A gas carrying a trace of CF₄ flows through a tube in which a uniform plasma destroys the CF₄ with a first-order rate constant k. If the velocity profile is parabolic and the molecules do not diffuse, the fraction of the CF₄ feed that leaves undestroyed is

S = 2E₃(Da/2), with Da = kL/U.   (1)

Here L is the length of the plasma zone, U the mean velocity, Da the Damköhler number and E₃ the exponential integral of order 3. At large Da,

S ≈ S∞ = (4/Da) exp(−Da/2).   (2)

Plug flow, in which all the gas moves at the speed U, gives exp(−Da) instead.

PREMISES AND NOTATION

▸ At "a laminar barrier reactor". The model is an open circular bore of radius R inside a dielectric wall, with the electrodes outside. The radial coordinate is r, and the plasma fills the bore from z = 0 to z = L. Five premises define the problem.

P1. The flow is steady, laminar and fully developed when it reaches z = 0. The gas is Newtonian, has constant density and viscosity, and does not slip at the wall.

P2. The discharge leaves this flow unchanged: the gas temperature is taken as constant, and the CF₄ and its products are taken as too dilute to alter the volume flow.

P3. Each CF₄ molecule in the plasma zone is destroyed with probability k dt in a time dt. The constant k is independent of position, time and CF₄ concentration. Destroyed molecules do not re-form, and none are lost at the wall or outside the zone.

P4. The molecules move with the gas, without radial or axial diffusion.

P5. The feed has the same CF₄ number density c₀ at all radii.

▸ At "parabolic flow". Under P1 the Hagen–Poiseuille law gives

u(r) = 2U(1 − r²/R²).   (3)

The volume flow is Q = πR²U, and the gas on the axis moves at 2U. We write τ = L/U for the volume of the zone divided by Q, so that Da = kτ. The abbreviation a = Da/2 is k times the transit time on the axis. The survival S is the number of CF₄ molecules leaving per unit time divided by the number entering per unit time, and the destroyed fraction is 1 − S.

▸ At "the exponential integral". For a > 0 and n = 1, 2, 3, … the definition is

Eₙ(a) = ∫ x⁻ⁿ exp(−ax) dx, x from 1 to ∞.   (4)

Differentiation under the integral gives dEₙ₊₁/da = −Eₙ, and for n ≥ 2 the value at a = 0 is 1/(n − 1). The derivative of x⁻ⁿ exp(−ax) with respect to x is −n x⁻ⁿ⁻¹ exp(−ax) − a x⁻ⁿ exp(−ax). Integrating this from 1 to ∞ gives the recurrence

nEₙ₊₁(a) + aEₙ(a) = exp(−a).   (5)

These are properties of the function, so either derivation may use them without borrowing from the other.

FIRST DERIVATION: THE CONCENTRATION FIELD

▸ At "write the species balance". Let c(r, z) be the steady number density of CF₄. Take a thin ring of area dA = 2πr dr and length dz. By P4 nothing crosses its inner or outer surface. Molecules enter its upstream face at the rate u c dA and are destroyed inside it at the rate k c dA dz. Since u does not depend on z, the balance is

u(r) ∂c/∂z = −kc.   (6)

No radial derivative appears, so r is a parameter, and each streamline obeys its own ordinary differential equation. With c = c₀ at z = 0 the solution is

c(r, z) = c₀ exp[−kz/u(r)].   (7)

At the outlet the surviving fraction is exp(−a) on the axis and falls to zero toward the wall, where the transit time grows without bound.

▸ At "average over the flow". The outlet ring delivers u c dA molecules per unit time, and the whole inlet receives Qc₀. The definition of S therefore requires

S = (1/(Qc₀)) ∫ u(r) c(r, L) 2πr dr, r from 0 to R.   (8)

The factor u belongs in the average because a ring contributes in proportion to the gas it delivers. If the outflow were collected in a vessel and stirred, its number density would be Sc₀.

▸ At "a change of variable gives". Two substitutions are involved. The first is w = 1 − r²/R², which runs from 1 on the axis to 0 at the wall. Then u = 2Uw, and 2πr dr = −πR² dw. An interval dw thus holds the fraction dw of the area and carries the fraction 2w dw of the flow. The outlet exponent is kL/(2Uw) = a/w, and (8) becomes

S = ∫ 2w exp(−a/w) dw, w from 0 to 1.   (9)

The radius R has dropped out. The second substitution is x = 1/w, the transit time of a streamline in units of that on the axis. It gives w dw = −x⁻³ dx, and the sign is absorbed in reversing the limits:

S = 2 ∫ x⁻³ exp(−ax) dx, x from 1 to ∞.

By (4) this is 2E₃(a), which is (1). Of the three inverse powers of x, two come from dw and one from the weighting with velocity. At Da = 0 the result is 2E₃(0) = 1, as it must be with the plasma off.

▸ At "why not the mean over the cross-section?" Leaving out the weight 2w gives the area average of c/c₀, which is ∫ exp(−a/w) dw = E₂(a). The difference between the two averages is

2E₃(a) − E₂(a) = ∫ (2w − 1) exp(−a/w) dw, w from 0 to 1.

Pair each w above 1/2 with 1 − w. The factors 2w − 1 are equal and opposite, and the exponential is larger at the larger w. The difference is therefore positive for a > 0, and an area average at the outlet plane overstates the destruction.

The area average has its own role. Integrating (6) over the cross-section shows that the molecular flow falls along the tube at a rate k times the number of molecules per unit length. In reduced form this reads dS/dDa = −E₂(a). Differentiating (1) gives the same, because the factor 2 in front cancels the 1/2 in the argument.

▸ At "for large Da". The limit follows from two inequalities. Since x⁻ⁿ decreases with n for x > 1, we have Eₙ₊₁ < Eₙ. The recurrence (5) with n = 3 gives exp(−a) = 3E₄ + aE₃ < (a + 3)E₃. With n = 2 it gives exp(−a) = 2E₃ + aE₂ > (a + 2)E₃. Solving both for E₃ and putting a = Da/2,

4 exp(−Da/2)/(Da + 6) < S < 4 exp(−Da/2)/(Da + 4).   (10)

This holds for every Da > 0. Dividing S∞ by each member gives

1 + 4/Da < S∞/S < 1 + 6/Da.

The ratio tends to 1, which proves (2). The asymptotic form lies above S, and its relative excess decays as 1/Da. For an excess below 10% it is necessary that Da exceed 40, and sufficient that it reach 60.

SECOND DERIVATION: A RACE BETWEEN TWO RANDOM TIMES

▸ At "follow one molecule". This route uses no concentration field. Pick a molecule at random from those entering and give it two times. Its transit time θ is the time it would take to reach z = L if it were not destroyed. Its lifetime T is the time it would last if the plasma had no end. It survives when θ < T, so S is the probability of that event. The distribution of T comes from the kinetics, and that of θ from the geometry of the flow.

▸ At "the lifetime is exponential". Let p(t) be the probability that the molecule is intact after a time t in the plasma. By P3, p(t + dt) = p(t)(1 − k dt), and p(0) = 1. Hence p(t) = exp(−kt), and the probability that T falls in an interval dT is k exp(−kT) dT. Because k is the same everywhere, this distribution is the same for every path. The lifetime is therefore independent of the transit time.

▸ At "the distribution of transit times". Imagine that all gas entering from t = 0 onward is marked, and that the tube continues beyond z = L. At time t the front of the marked gas lies at z = u(r)t. By (3) it is a paraboloid with its base on the inlet plane and its tip at z = 2Ut. Its cross-section at position z has the area

πR²[1 − z/(2Ut)],

which falls linearly from base to tip.

Until t = τ/2 the tip has not reached the outlet. After that, a cap of height 2Ut − L projects beyond the outlet plane, with base area πR²(2Ut − L)/(2Ut). A solid whose cross-section falls linearly to zero has the volume of half its base times its height. The marked volume that has left the zone is thus

V(t) = πR²(2Ut − L)²/(4Ut) = Q[t − τ + τ²/(4t)], for t ≥ τ/2.   (11)

The marked share of the outflow at time t is (dV/dt)/Q. Gas leaving at that moment is marked if its transit took less than t, and unmarked otherwise. In a steady flow the transit times of the outflow have the same distribution at every moment, and by P5 equal volumes of feed hold equal numbers of CF₄ molecules. The marked share is therefore the probability F(t) that θ < t. Differentiating (11),

F(t) = 1 − τ²/(4t²) for t ≥ τ/2, and F(t) = 0 for earlier t.   (12)

No velocity weighting had to be inserted, since counting the volume that crosses a plane already includes it.

▸ At "the mean residence time is L/U". The mean of a positive random time is the integral of 1 − F over all t ≥ 0. The interval up to τ/2 contributes τ/2, and the tail τ²/(4t²) contributes another τ/2. The mean transit time is thus τ, the same as in plug flow. Yet F(τ) = 3/4, so three quarters of the gas leaves sooner than the mean. The difference between the two reactors lies in the spread of the transit times.

▸ At "combine the two". Given a lifetime T, independence makes the probability of getting out in time equal to F(T). Averaging over lifetimes,

S = ∫ k exp(−kT) F(T) dT, T from 0 to ∞.   (13)

Lifetimes shorter than τ/2 contribute nothing. For the rest put T = xτ/2, so that kT = ax, k dT = a dx and F = 1 − 1/x². Then

S = a ∫ (1 − x⁻²) exp(−ax) dx, x from 1 to ∞,

and the two terms integrate to

S = exp(−a) − aE₂(a).   (14)

The first term is the probability of outliving the shortest possible transit. The second removes the molecules that do so but lie on streamlines too slow to take them out in time. The recurrence (5) with n = 2 turns the right side into 2E₃(a), and (1) is obtained again.

▸ At "where the factor 4/Da comes from". Write T = τ/2 + σ in (13). The exponential becomes exp(−a) exp(−kσ), and at large Da it confines σ to values of order 1/k, small compared with τ. The function F starts from zero at τ/2 with the slope 4/τ. Replacing F by its tangent 4σ/τ gives

exp(−a) ∫ k exp(−kσ)(4σ/τ) dσ = 4 exp(−a)/(kτ), σ from 0 to ∞,

which is (2). The second derivative of F lies between −24/τ² and 0 for t > τ/2, so the tangent exceeds F by at most 12σ²/τ². That term integrates to 24 exp(−a)/Da², a fraction 6/Da of the leading one, and the limit is proved by this route too.

The two factors of (2) can now be read separately. The exponential is the chance of lasting through the transit on the axis. A molecule that has lasted so long has a further mean lifetime 1/k, and 4/Da is, to leading order, the share of the flow that arrives within that extra time.

▸ At "for small Da, expand in the moments". The mean of θ² is the integral of 2t(1 − F), whose integrand falls as 1/t. It diverges logarithmically, so S has no power series in Da beyond the linear term. To see what replaces it, use (5) with n = 1 in (14):

S = (1 − a) exp(−a) + a²E₁(a).

The known expansion E₁(a) = −γ − ln a + O(a), with γ Euler's constant, then gives

S = 1 − Da + (Da²/4)[3/2 − γ − ln(Da/2)] + O(Da³).   (15)

Laminar and plug flow agree to first order in Da because their mean transit times agree.

THE RESULT IN NUMBERS

▸ At "half the plug-flow exponent". Define the destruction exponent Λ = −ln S, which in plug flow equals Da. Taking logarithms in (10),

Da/2 + ln(1 + Da/4) < Λ < Da/2 + ln(3/2 + Da/4).   (16)

The ratio Λ/Da thus exceeds 1/2 at every finite Da and tends to 1/2 as Da grows. The gap closes as (ln Da)/Da. The table shows the approach.

Da | plug flow | S | S∞ | Λ/Da
1 | 0.368 | 0.443 | 2.43 | 0.814
2 | 0.135 | 0.219 | 0.736 | 0.758
5 | 0.00674 | 0.0326 | 0.0657 | 0.685
10 | 4.54 × 10⁻⁵ | 0.00176 | 0.00270 | 0.634
20 | 2.06 × 10⁻⁹ | 7.10 × 10⁻⁶ | 9.08 × 10⁻⁶ | 0.593

▸ At "a CF₄ tube". Take a bore of radius 10 mm, a plasma zone 200 mm long and a mean velocity of 1 m/s, so that Q = 314 cm³/s and τ = 0.200 s. Let the destruction constant have the assumed value k = 30 s⁻¹. The figures that follow belong to this model and are not measured properties of CF₄ or of a reactor.

Then Da = 6. Plug flow would pass 0.248% of the CF₄. Equation (1) gives 1.79%, which is 7.21 times as much. The bounds (10) are 1.66% and 1.99%, while the asymptotic form (2) gives 3.32%. The area average at the outlet would suggest 1.06%.

To locate the survivors, restrict (9) to the gas outside a chosen radius, where w is below some value w₀. Rescaling w by w₀ gives 2w₀²E₃(a/w₀). The radius R/2 corresponds to w₀ = 3/4. The core inside it has 1/4 of the area and carries 7/16 of the flow, and in this model it delivers 82.6% of the surviving CF₄.

▸ At "how long must the tube be?" For a destroyed fraction of 99%, plug flow needs Da = 4.61. Solving (1) for the same target gives Da = 6.98. At the model's k and U the lengths are 154 mm and 233 mm, in the ratio 1.52. Since Λ > Da/2 by (16), doubling the plug-flow length suffices for any target, and the required ratio tends to 2 as the permitted survival tends to zero.

The Damköhler number, the only parameter in (1), is varied in the figure, which compares S with its asymptotic form S∞ and with plug flow on a logarithmic scale. The curve for S starts close to the plug-flow line, then falls more slowly and approaches S∞ from below, with a slope that tends to half that of plug flow. The horizontal line marks a survival of 1%, which plug flow reaches at Da = 4.61 and parabolic flow only at Da = 6.98.

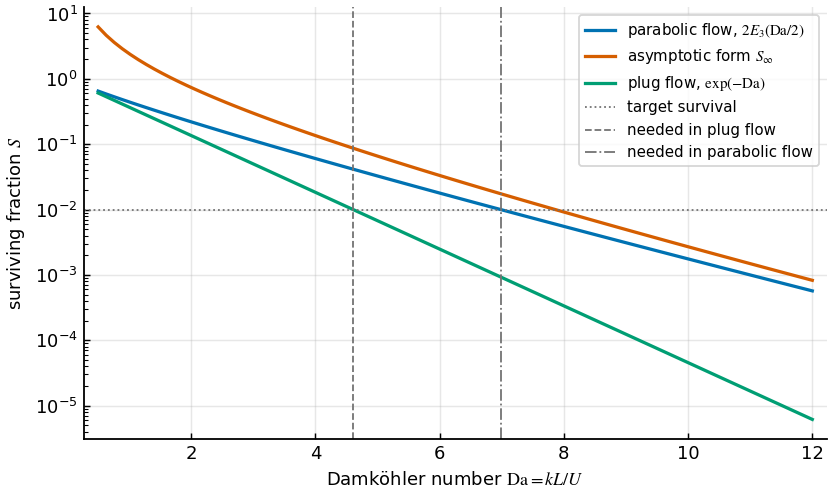

WHAT EACH ROUTE ASSUMES

▸ At "the two routes agree". Both start from P1 to P5, so their agreement checks the weighting and the algebra and leaves the premises untested. Both use P1 and P2 for a parabola that is the same along the whole zone. They use the other premises at different steps, and so they can be extended in different directions.

▸ At "what the first route needs". Its essential premise is P4. Radial diffusion would add to (6) a term that couples neighbouring rings, and (7) would no longer solve the balance. The uniformity of k and of the feed entered later, in reducing the average to a tabulated function. With a rate constant k(w) and a feed density c₀(w) that vary across the bore, each ring still obeys (6), and

S = ∫ 2w c₀(w) exp[−k(w)L/(2Uw)] dw / ∫ 2w c₀(w) dw,   (17)

with both integrals from 0 to 1.

Take, for example, a uniform feed and k(w) = 2kₘw, a plasma strongest on the axis whose area mean is kₘ. The exponent in (17) is then kₘL/U on every streamline, and S = exp(−kₘL/U). This is the plug-flow value, although the flow is still parabolic. The loss of destruction expressed by (1) thus comes from the variation of k/u across the bore, and a parabolic profile does not imply (1) unless the plasma is uniform.

▸ At "what the second route needs". Its essential premise is the independence of lifetime and path, which comes from P3. In the example just given, fast molecules have short lifetimes and slow ones have long lifetimes, so (13) cannot be used although F is unchanged.

The parabola, the absence of diffusion and the uniform feed entered in the calculation of F. Equation (13) itself holds for any steady distribution of transit times. Averaging over the lifetime first, at fixed θ, puts it in the form

S = ⟨exp(−kθ)⟩,   (18)

where the brackets denote the mean over entering molecules.

▸ At "a constant k in a barrier discharge". Suppose that k is uniform in space but periodic in time, with period P and time mean k. A molecule then survives with probability exp(−K), where K is the integral of the instantaneous rate over its transit. Each whole period contributes kP. The remaining part of a period contributes between 0 and kP, and so does the corresponding part of kθ. Hence K differs from kθ by at most kP, and the time-averaged survival lies within a factor exp(±kP) of (18). For the model tube with an assumed period of 0.1 ms, the relative change in S is at most 0.30%.

▸ At "in what sense a limit?" The second route answers this by relaxing P4. Allow radial diffusion with a constant coefficient and a reflecting wall, and keep the axial motion purely convective. A molecule now wanders between streamlines and crosses the plane z at some radius r(z). Its transit time is

θ = ∫ dz/u(r(z)), z from 0 to L.

The paths are defined without destruction. In that case a uniform feed stays uniform, because diffusion has no gradient to act on. At every plane the crossing points are therefore distributed like the flow, with the weight 2w dw. The mean of 1/u at each plane is ∫ 2w dw/(2Uw) = 1/U, and so ⟨θ⟩ = τ as before.

Jensen's inequality states that a convex function of a mean does not exceed the mean of the function. Apply it to the exponential in two ways. Taken over molecules in (18), it gives S ≥ exp(−k⟨θ⟩) = exp(−Da). Taken along a single path, on which kθ is the mean over z of kL/u(r(z)), it gives

exp(−kθ) ≤ (1/L) ∫ exp[−kL/u(r(z))] dz, z from 0 to L.

Now average this over molecules. At each z the integrand has the mean ∫ 2w exp(−a/w) dw, which is 2E₃(a) by (9). Therefore

exp(−Da) ≤ S ≤ 2E₃(Da/2).   (19)

Under these premises, (1) is the largest survival that any amount of radial diffusion can give, and plug flow is a lower bound.

▸ At "mixing recovers the difference". Divide the zone into N equal sections, with P4 holding inside each, and mix the gas completely between them in a negligibly small volume, an idealisation in which no time is spent and the parabola is restored at once. Each section receives a uniform feed and has the Damköhler number Da/N, so the overall survival is

S(N) = [2E₃(Da/(2N))]ᴺ.

The model tube passes 1.79% of its CF₄ as one section, 1.29% as two and 0.918% as four. By (15), N times the logarithm of the survival in one section tends to −Da as N grows. The survival S(N) thus starts at the upper bound of (19) for N = 1 and tends to the lower bound, with the plasma volume, the flow and the rate constant unchanged.